How hot are the ions sideways? The curves are calculated for ions flying straight into a long trench without wall charging. Each beam has one energy $K$ along the trench depth and a thermal (Gaussian) spread of sideways velocities, with the same temperature $T$ for all beams. The white curve, with $K=50$ eV, is enough to find $T$.

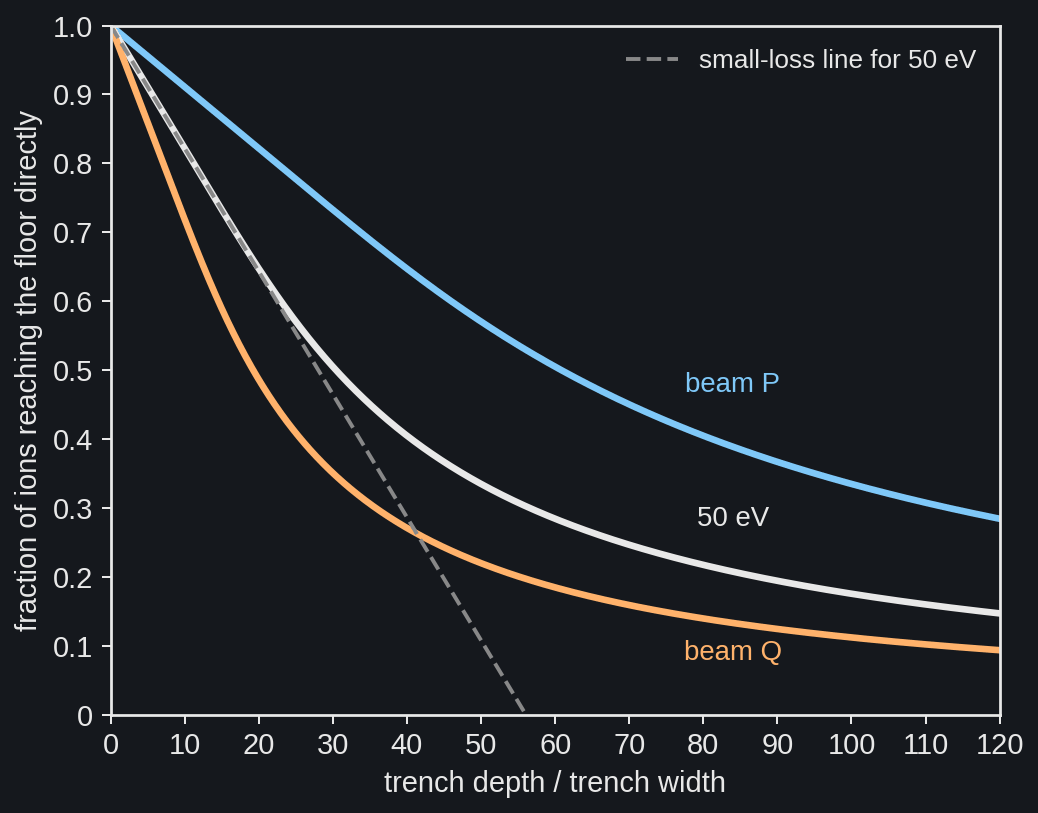

While losses are small, the lost fraction is the mean sideways drift divided by the trench width. For thermal ions this is $A\sqrt{T/(\pi K)}$, where $A$ is depth over width and $T$ is in energy units. The dashed line continues this law to total loss, reaching the bottom axis at $A_0=56\pm0.5$. Hence

$$T=\frac{\pi K}{A_0^2}=\frac{\pi\times 50\ \text{eV}}{56^2}\approx 0.050\ \text{eV}.$$

The reading error of 0.9% doubles in the square, giving $\pm0.001$ eV. That is about 580 K, a thousandth of the beam energy.

The deep end gives a second estimate. There only nearly vertical ions arrive, and the fraction $F$ tends to $\sqrt{K/(\pi T)}/A$. Read the white curve at the right edge and put its height into

$$T\approx\frac{K}{\pi(FA)^2}.$$

A reading good to $\pm0.005$ fixes $T$ to about 7%, and within that margin it agrees with the first estimate.